# Choosing a host-to-guest ratio for a sharp NMR line

**Need.** A small guest molecule moves in and out of a host, one guest per host. Its NMR frequency differs by 100 Hz between the free and bound states, so $\Delta\omega = 628$ rad/s. The free-guest signal decays naturally at $R = 2\ \mathrm{s^{-1}}$. During a temperature series the exchange rate $k_{ex}$ (binding plus release) may take any value. Exchange must never add more than $R$ to the decay rate. How much host can you use?

The figure shows the exchange contribution for three bound fractions $p_B$, calculated for two-site hopping of an uncoupled nucleus with the same natural decay in both sites.

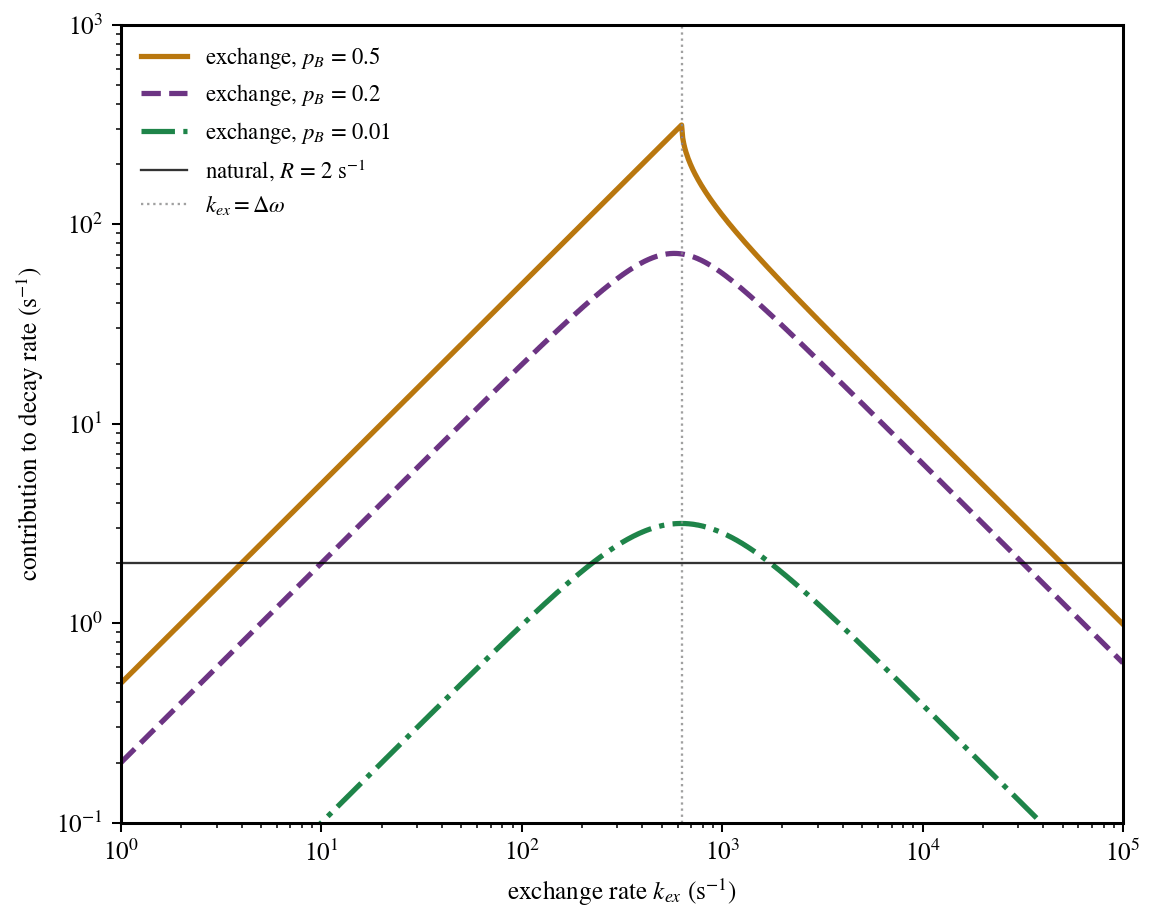

**Where exchange matters.** A curve meets the requirement wherever it lies below the black line. With half the guest bound (orange), the forbidden stretch of $k_{ex}$ covers about four decades. At 1% bound (green), it shrinks to less than one decade, but it is still there: find its two ends where green crosses black. Inside them, a state holding one molecule in a hundred more than doubles the decay rate.

Far to either side, exchange is negligible for the green case. On the left, guests rarely hop. On the right, they hop so fast that each visit adds almost no phase error.

**Choice.** Since the temperature series may pass through the worst rate, the summit must be lowered. For small $p_B$ it lies near $k_{ex} = \Delta\omega$ and has the height

$$\frac{p_B\,\Delta\omega}{2}.$$

Check this against the green summit, then set the height equal to $R$: the limit is $p_B = 2 \times 2/628 = 0.0064$.

Take **one host per 200 guests**. Even if every host is occupied, $p_B = 0.005$, and exchange adds at most $1.6\ \mathrm{s^{-1}}$.

**Margin.** That is about 20% below the allowed $2\ \mathrm{s^{-1}}$, at any exchange rate. Faster natural decay in the bound state could use up this reserve, so a small host is the safer partner.